\section*{How a bump inductance limits a guard ring}

\subsection*{1. The two-node model}

A guard ring lies between a noisy circuit, the aggressor, and a sensitive circuit, the victim, on a doped semiconductor substrate. The ring is tied to ground through a flip-chip bump. The model rests on these premises:

\begin{itemize}
\item The aggressor is an ideal voltage source \(V_a\).
\item The substrate between aggressor and guard is a resistance \(R_1\), and between guard and victim a resistance \(R_2\).
\item The victim has a load resistance \(R_L\) to ground.
\item The ring metal is one node, with voltage \(V_g\), joined to ground by an impedance \(Z_g\).
\item No other path connects the aggressor to the victim.
\end{itemize}

All voltages are complex amplitudes with time factor \(e^{j\omega t}\), measured from the common ground. The resistances are positive, and \(Z_g\) is passive, so its real part is not negative. The transfer and the isolation in decibels are
\begin{equation}
H=\frac{V_v}{V_a},\qquad A=-20\log_{10}|H| .
\end{equation}
A smaller leakage \(|H|\) thus means a larger isolation \(A\).

The guard and the victim are separate nodes, so the model has two unknown voltages, \(V_g\) and \(V_v\). The currents leaving each node sum to zero:
\begin{equation}
\frac{V_g-V_a}{R_1}+\frac{V_g}{Z_g}+\frac{V_g-V_v}{R_2}=0,
\qquad
\frac{V_v-V_g}{R_2}+\frac{V_v}{R_L}=0 .
\label{eq:nodes}
\end{equation}

\textbf{Predict.} What reaches the victim if \(Z_g=0\)? Decide before reading on.

\textbf{Check.} A zero impedance forces \(V_g=0\), and the second equation then gives \(V_v=0\). Leakage in this model requires the guard itself to move.

\subsection*{2. Solving for the transfer}

\textbf{Predict.} Which of the two equations should be solved first, and for what?

\textbf{Check.} The second contains no \(Z_g\) and is a voltage divider:
\begin{equation}
V_v=\frac{R_L}{R_2+R_L}\,V_g .
\label{eq:divider}
\end{equation}
The current from the guard towards the victim is therefore \(V_g/(R_2+R_L)\). Put this into the first equation and multiply by \(R_1Z_g(R_2+R_L)\):
\begin{equation}
V_g\left[R_1(R_2+R_L)+Z_g(R_1+R_2+R_L)\right]=V_aZ_g(R_2+R_L).
\end{equation}
With the divider \eqref{eq:divider} the transfer becomes
\begin{equation}
H=\frac{Z_gR_L}{R_1(R_2+R_L)+Z_g(R_1+R_2+R_L)} .
\label{eq:H}
\end{equation}

Two quantities make this easier to read:
\begin{equation}
H_\infty=\frac{R_L}{R_1+R_2+R_L},\qquad
R_T=\frac{R_1(R_2+R_L)}{R_1+R_2+R_L}.
\end{equation}
The first is the transfer with the guard disconnected from ground. The second is \(R_1\) in parallel with \(R_2+R_L\): the resistance seen from the guard terminal when \(Z_g\) is removed and \(V_a\) is set to zero. Dividing the numerator and denominator of \eqref{eq:H} by \(R_1+R_2+R_L\) gives
\begin{equation}
H=H_\infty\,\frac{Z_g}{Z_g+R_T}.
\label{eq:compact}
\end{equation}
The guard works by making \(|Z_g|\) small compared with \(R_T\).

\subsection*{3. An inductive ground}

Let the bump be a pure inductance \(L\), so \(Z_g=j\omega L\), and define \(x=\omega L/R_T\). Then
\begin{equation}
H=H_\infty\frac{jx}{1+jx},\qquad
|H|=H_\infty\frac{x}{\sqrt{1+x^2}} .
\label{eq:ind}
\end{equation}

\textbf{Predict.} On a plot of \(\ln|H|\) against \(\ln\omega\), what slope do you expect when the leakage is small? What happens to the slope as the leakage approaches \(H_\infty\)?

\textbf{Check.} Since \(x\) is proportional to \(\omega\), the slope is
\begin{equation}
n=\frac{d\ln|H|}{d\ln\omega}=1-\frac{x^2}{1+x^2}
=1-\left(\frac{|H|}{H_\infty}\right)^2 .
\label{eq:slope}
\end{equation}
The slope tends to 1 when \(|H|/H_\infty\) tends to zero: small leakage rises in proportion to frequency. It tends to zero as \(|H|\) approaches \(H_\infty\), where the guard has lost its effect. The low-frequency law is
\begin{equation}
|H|\simeq\frac{\omega L\,R_L}{R_1(R_2+R_L)}\qquad(x\to0).
\end{equation}

\subsection*{4. Numbers for the bump}

Take \(L=\) 50~pH and a frequency of 10~GHz. The model uses the assumed resistances \(R_1=\) 200~\(\Omega\), \(R_2=\) 200~\(\Omega\) and \(R_L=\) 50~\(\Omega\). The aggressor amplitude is 1~V.

These resistances give \(R_T=\) 111~\(\Omega\) and \(H_\infty=\) 0.111. The bump reactance is 3.14~\(\Omega\), so \(x=\) 0.0283. The victim receives 3.14~mV, an isolation of 50.1~dB. With the guard disconnected from ground the isolation would be 19.1~dB. Grounding through the bump therefore gains 31.0~dB in this model.

The same formulas at three frequencies give:

\begin{center}
\begin{tabular}{rrrrr}
\hline
\(f\) (GHz) & \(\omega L\) (\(\Omega\)) & \(|V_v|\) (mV) & \(A\) (dB) & slope \(n\)\\
\hline
1 & 0.314 & 0.314 & 70.1 & 0.99999\\
10 & 3.14 & 3.14 & 50.1 & 0.99920\\
100 & 31.4 & 30.2 & 30.4 & 0.92597\\
\hline
\end{tabular}
\end{center}

\textbf{Predict.} Starting from 10~GHz, how much isolation is lost when the frequency doubles?

\textbf{Check.} By \eqref{eq:ind}, the leakage grows by the factor
\begin{equation}
\frac{|H(2\omega)|}{|H(\omega)|}=2\sqrt{\frac{1+x^2}{1+4x^2}} .
\end{equation}
The loss is 6.010~dB, slightly below the 6.021~dB of strict proportionality. Frequency and inductance enter through their product, so doubling \(L\) at fixed frequency costs the same.

\subsection*{5. Can series resistance help?}

Now add a resistance \(r\ge0\) in series with the bump, keeping \(\omega L\) fixed.

\textbf{Predict.} Does the first small amount of \(r\) increase or decrease the leakage?

\textbf{Check.} With \(t=r/R_T\), equation \eqref{eq:compact} gives
\begin{equation}
\frac{|H|^2}{H_\infty^2}=\frac{t^2+x^2}{(1+t)^2+x^2},
\qquad
\frac{d}{dt}\frac{|H|^2}{H_\infty^2}
=\frac{2\left[t(1+t)-x^2\right]}{\left[(1+t)^2+x^2\right]^2}.
\end{equation}
At \(t=0\) the derivative is negative, so the leakage first decreases. The resistance adds to \(|Z_g|\) in second order, but to \(|Z_g+R_T|\) in first order. The derivative changes from negative to positive at
\begin{equation}
t_*=\frac{\sqrt{1+4x^2}-1}{2},
\end{equation}
which is therefore the minimum. There \(x^2=t_*(1+t_*)\), and the squared ratio reduces to \(t_*/(1+t_*)=t_*^2/x^2\). Hence
\begin{equation}
|H|_{\min}=H_\infty\frac{t_*}{x}
=H_\infty\frac{2x}{1+\sqrt{1+4x^2}} .
\label{eq:floor}
\end{equation}

This is the isolation floor set by the ground reactance: for fixed \(R_1\), \(R_2\), \(R_L\) and \(\omega L\), no series resistance brings the leakage below it. Dividing numerator and denominator by \(x\) shows that the floor increases with \(x\), and for \(x\to0\) it approaches \(H_\infty x\). It thus has the same low-frequency law as the pure inductance.

At 10~GHz the minimum lies at \(r=\) 0.0888~\(\Omega\). It lowers the leakage of the pure inductance by 0.040 percent.

\subsection*{6. Comparison with the general statement}

Replace the two resistors by any linear, time-invariant substrate network, with as many internal nodes as desired. The aggressor remains the sole independent source. The guard is still one terminal, tied to ground by \(Z_g\), which has no magnetic coupling to the network. Assume that the circuit has a unique solution with the guard open, with the guard held at a given voltage, and with \(Z_g\) connected.

\textbf{Predict.} How many network quantities are needed to describe \(H\) as a function of \(Z_g\)?

\textbf{Check.} Three suffice. First hold the guard at voltage \(V_g\). Superposition gives
\begin{equation}
V_v=H_0V_a+kV_g,
\end{equation}
where \(H_0\) is the transfer with a perfectly grounded guard. Next, let \(\gamma V_a\) be the open-circuit guard voltage and \(Z_T\) the impedance seen from the guard terminal with \(V_a=0\). Th\'evenin's theorem gives
\begin{equation}
V_g=\gamma V_a\frac{Z_g}{Z_g+Z_T}.
\end{equation}
With the guard open, the first relation reads \(H_\infty=H_0+k\gamma\). Eliminating \(k\gamma\) yields
\begin{equation}
H=H_0+(H_\infty-H_0)\frac{Z_g}{Z_g+Z_T}.
\label{eq:general}
\end{equation}

The two-node model has \(H_0=0\) and \(Z_T=R_T\), which turns \eqref{eq:general} into \eqref{eq:compact}. It keeps the form of the factor \(Z_g/(Z_g+Z_T)\), but with a real \(Z_T\), and it sets \(H_0\) to zero.

To obtain a nonzero \(H_0\), add a resistance \(R_3\) directly from aggressor to victim. Write \(g_i=1/R_i\), \(g_L=1/R_L\), \(s=g_2+g_3+g_L\) and \(D=(g_1+g_2)s-g_2^2\). Solving the two node equations with the guard grounded, and then open, gives
\begin{equation}
H_0=\frac{g_3}{s},\qquad
H_\infty=\frac{g_1g_2+g_3(g_1+g_2)}{D},\qquad
Z_T=\frac{s}{D}.
\end{equation}
All three are real. For an inductive ground, with \(u=\omega L/Z_T\), equation \eqref{eq:general} becomes
\begin{equation}
H=\frac{H_0+juH_\infty}{1+ju},\qquad
|H|^2=\frac{H_0^2+u^2H_\infty^2}{1+u^2}.
\label{eq:bypass}
\end{equation}

\textbf{Predict.} Does the leakage still vanish as the frequency goes to zero?

\textbf{Check.} No: it tends to \(H_0\). For an assumed \(R_3=\) 20000~\(\Omega\), the victim receives 2.00~mV even with \(Z_g=0\). The two terms in the numerator of \(|H|^2\) are equal at \(u=H_0/H_\infty\), which is 6.24~GHz here. At 10~GHz the inductive term is the larger one, and the victim receives 3.77~mV, compared with 3.14~mV without the bypass.

Towards low frequency the victim voltage with the bypass levels off at \(H_0V_a\), while without the bypass it keeps falling in proportion to frequency; above the marked frequency, where \(u=H_0/H_\infty\), the two curves draw together. The plot shows \(|V_v|\) against frequency for the purely inductive ground, with \(L=\) 50~pH, \(R_1=\) 200~\(\Omega\), \(R_2=\) 200~\(\Omega\), \(R_L=\) 50~\(\Omega\) and \(V_a=\) 1~V held fixed, and \(R_3=\) 20000~\(\Omega\) for the bypass.

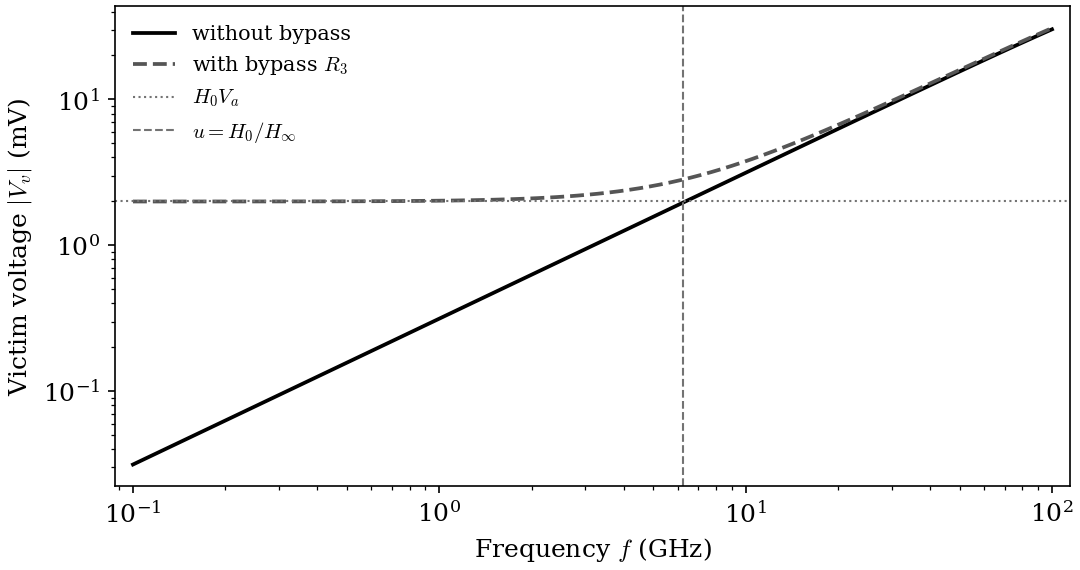

The general statement thus separates two contributions. The bypass sets \(H_0\), which a better ground connection cannot remove. The ground impedance sets the difference \(H-H_0\), and for an inductive ground and a purely resistive network this difference rises in proportion to frequency as \(\omega L/Z_T\to0\).